\section*{Copper dose from stagnant dilute HF: limits and scaling}

\subsection*{Premises and conventions}

I take a flat wafer at $x=0$ under liquid that fills $x>0$. The liquid is at rest and starts with a uniform Cu$^{2+}$ number density $C$. Copper moves by diffusion alone, with constant $D$, and deposits irreversibly at the rate $k\,c(0,t)$ per unit area, with constant $k$. The dose $N(t)$ counts atoms deposited per unit area since contact at $t=0$. The problem is
\begin{equation}
\partial_t c = D\,\partial_x^2 c,\qquad c(x,0)=C,\qquad D\,\partial_x c\big|_{x=0}=k\,c(0,t),
\end{equation}
with $c$ bounded.

\subsection*{Dimensional analysis}

I count atoms as a dimension of their own, next to length and time. Five quantities ($N,C,k,D,t$) and three dimensions leave two groups:
\begin{equation}
\frac{kN}{CD}=F(q),\qquad q=k\sqrt{t/D}.
\label{eq:groups}
\end{equation}
The natural length is $D/k$, the natural time is $D/k^2$, and the natural dose $CD/k$ is the copper initially held in a liquid layer of thickness $D/k$. The dose is linear in $C$, so $C$ has no crossover.

\subsection*{Finding $F$}

The combination $g=c-(D/k)\,\partial_x c$ also obeys the diffusion equation. It starts at $C$ and vanishes at the wafer, so $g=C\,\mathrm{erf}\big(x/2\sqrt{Dt}\big)$. I solve for the bounded $c$:
\begin{equation}
c(x,t)=\frac{k}{D}\int_x^\infty e^{-k(x'-x)/D}\,g(x',t)\,dx'.
\end{equation}
Integrating by parts and completing the square gives
\begin{equation}
\frac{c}{C}=\mathrm{erf}\frac{x}{2\sqrt{Dt}}+e^{kx/D+q^2}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+q\right).
\label{eq:profile}
\end{equation}
At the wafer this becomes
\begin{equation}
\frac{c(0,t)}{C}=w(q)=e^{q^2}\mathrm{erfc}(q)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2qu}\,du .
\label{eq:w}
\end{equation}
The flux is $kCw$. With $t=q^2D/k^2$, its time integral is $(CD/k)\int_0^q 2q'w(q')\,dq'$. Since $w'=2qw-2/\sqrt\pi$ and $w(0)=1$,
\begin{equation}
N=\frac{CD}{k}\,F(q),\qquad F(q)=e^{q^2}\mathrm{erfc}(q)-1+\frac{2q}{\sqrt\pi}.
\label{eq:N}
\end{equation}
As a cross-check, the copper missing from the liquid, $\int_0^\infty (C-c)\,dx$, gives the same $N$.

\subsection*{Small $q$: the surface sets the dose}

For $y>0$, $1-y+y^2/2-y^3/6<e^{-y}<1-y+y^2/2$. I put $y=2qu$ into \eqref{eq:w}, integrate term by term, and insert the result in \eqref{eq:N}:
\begin{equation}
kCt\left(1-\frac{4q}{3\sqrt\pi}\right)<N<kCt .
\label{eq:small}
\end{equation}
The next term of the expansion of $F$ is $q^4/2$, so the lower bound carries the leading correction:
\begin{equation}
N= kCt-\frac{4}{3\sqrt\pi}\,\frac{C k^2t^{3/2}}{D^{1/2}}+\dots
\end{equation}
Three limits lead here:
\begin{itemize}
\item $t\to0$: $N\propto t$, with a relative correction of order $t^{1/2}$.
\item $k\to0$: $N\propto k$, with a relative correction of order $k$.
\item $D\to\infty$: $N$ tends to the plateau $kCt$, with a relative correction of order $D^{-1/2}$.
\end{itemize}

\subsection*{Large $q$: diffusion sets the dose}

Now I use $1-u^2<e^{-u^2}<1$ for $u>0$ in \eqref{eq:w}. Where the lower bound on the integrand is negative the inequality still holds, so
\begin{equation}
\frac{1}{\sqrt\pi\,q}\left(1-\frac{1}{2q^2}\right)<w<\frac{1}{\sqrt\pi\,q}.
\end{equation}
Hence
\begin{equation}
N=2C\sqrt{\frac{Dt}{\pi}}-\frac{CD}{k}+\frac{C D^{3/2}}{k^2\sqrt{\pi t}}+\dots
\label{eq:large}
\end{equation}
The limits read:
\begin{itemize}
\item $t\to\infty$: $N\propto t^{1/2}$. The absolute deficit tends to the constant $CD/k$, and the relative one falls as $t^{-1/2}$.
\item $k\to\infty$: $N$ tends to the plateau $2C\sqrt{Dt/\pi}$, with a deficit proportional to $1/k$.
\item $D\to0$: $N\propto D^{1/2}$, with a relative deficit of order $D^{1/2}$.
\end{itemize}
Because $0<w<1$ for $q>0$, the leading term $2C\sqrt{Dt/\pi}$ is an upper bound at every $q>0$, and its relative excess over $N$, measured against the leading term itself, is less than $\sqrt\pi/(2q)$.

\subsection*{Where the crossovers lie}

The two leading laws meet at $q_\times=2/\sqrt\pi$. Solved for each parameter in turn, with the others fixed, this is
\begin{equation}
t_\times=\frac{4D}{\pi k^2},\qquad k_\times=2\sqrt{\frac{D}{\pi t}},\qquad D_\times=\frac{\pi k^2t}{4}.
\label{eq:cross}
\end{equation}
At the meeting point $N$ is 0.525 times the common value of the two laws.

The dose bends gradually from one leading law to the other and stays below both, with the widest relative gap to the lower of the two at $q_\times$. The plot shows the scaled dose $kN/(CD)=F(q)$ against $q$, together with the two laws in the same scaling, $q^2$ for $kCt$ and $2q/\sqrt\pi$ for $2C\sqrt{Dt/\pi}$. In these variables no parameter is left to fix, so the same curve serves for every $C$, $k$, $D$ and $t$.

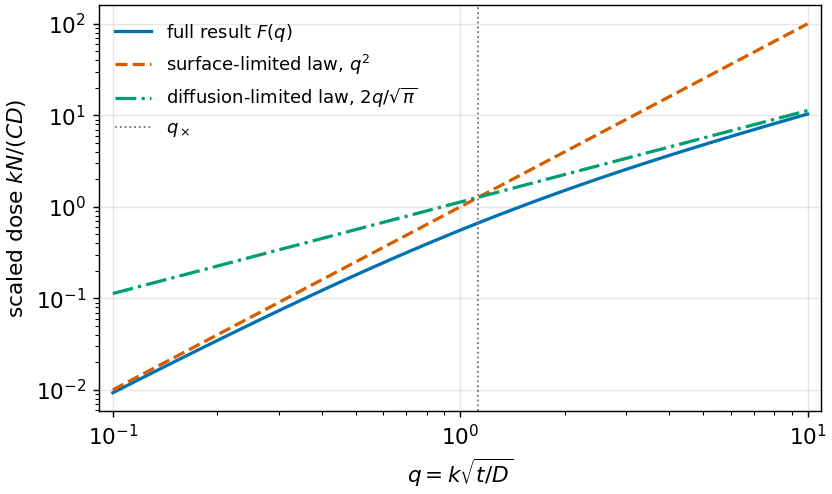

The width of the crossover follows from the bounds. For a relative tolerance $\varepsilon$, measured against the leading law, it suffices that
\begin{equation}
t\le\frac{9\pi\varepsilon^2}{16}\frac{D}{k^2}\quad\text{(linear law)},\qquad
t\ge\frac{\pi}{4\varepsilon^2}\frac{D}{k^2}\quad\text{(square-root law)}.
\label{eq:window}
\end{equation}
The ratio of these times is $4/(9\varepsilon^4)$. For $\varepsilon=$ 10\,\% it is 4440. Halving the tolerance widens the window by a factor of 16.

\subsection*{Local exponents}

I define $s=\partial\ln N/\partial\ln t$. Differentiating \eqref{eq:N} gives
\begin{equation}
s=\frac{q^2w}{F},\qquad
\frac{\partial\ln N}{\partial\ln k}=2s-1,\qquad
\frac{\partial\ln N}{\partial\ln D}=1-s .
\label{eq:s}
\end{equation}
The expansions above yield
\begin{equation}
s= 1-\frac{2q}{3\sqrt\pi}+\dots\ (q\to0),\qquad
s= \frac12+\frac{\sqrt\pi}{4q}+\dots\ (q\to\infty).
\end{equation}
So the exponent of $k$ goes from 1 to 0 between the two limits, and that of $D$ from 0 to $1/2$. At $q_\times$ I get $s=$ 0.753.

\subsection*{Numbers for 1 ppb of copper}

I read 1 ppb as a mass fraction, 1 $\mu$g of copper per kg of solution. With an atomic mass of 63.546 amu and an assumed solution density of 1 g/cm$^3$, $C=$ 9.48 $\mu$m$^{-3}$. I assume $D=$ 700 $\mu$m$^2$/s and, for the base case, $k=$ 1 $\mu$m/s. All doses below belong to this model.

The natural length is $D/k=$ 700 $\mu$m and the crossover time is $t_\times=$ 891 s. For $\varepsilon=$ 10\,\%, \eqref{eq:window} guarantees the linear law up to 12.4 s and the square-root law from 5.50 × 10⁴ s.

For an immersion of 300 s, the diffusion bound $2C\sqrt{Dt/\pi}$ is 4900 $\mu$m$^{-2}$. I vary $k$ over two further assumed values:

\begin{center}
\begin{tabular}{ccccc}
$k$ ($\mu$m/s) & $q$ & $kCt$ ($\mu$m$^{-2}$) & $N$ ($\mu$m$^{-2}$) & $s$ \\
\hline
0.1 & 0.0655 & 284 & 271 & 0.976 \\
1 & 0.655 & 2840 & 1880 & 0.824 \\
10 & 6.55 & 2.84 × 10⁴ & 4290 & 0.564
\end{tabular}
\end{center}

The slowest surface meets the linear criterion in \eqref{eq:window}. In the base case $kCt$ is the lower of the two leading laws, yet $N$ is 66.0\,\% of it. The fastest surface reaches 87.6\,\% of the diffusion bound.

At this immersion time \eqref{eq:cross} puts the crossover at $k_\times=$ 1.72 $\mu$m/s for the assumed $D$, or at $D_\times=$ 236 $\mu$m$^2$/s for the base $k$. The base-case exponents are 0.649 for $k$ and 0.176 for $D$, so a small relative error in the assumed $k$ moves the dose more than the same relative error in $D$.

The second term of \eqref{eq:profile} is positive, so the fractional depletion at distance $x$ is less than $\mathrm{erfc}\big(x/2\sqrt{Dt}\big)$ for any $k>0$. At $x=$ 2 mm and 300 s this bound is 0.203\,\%. 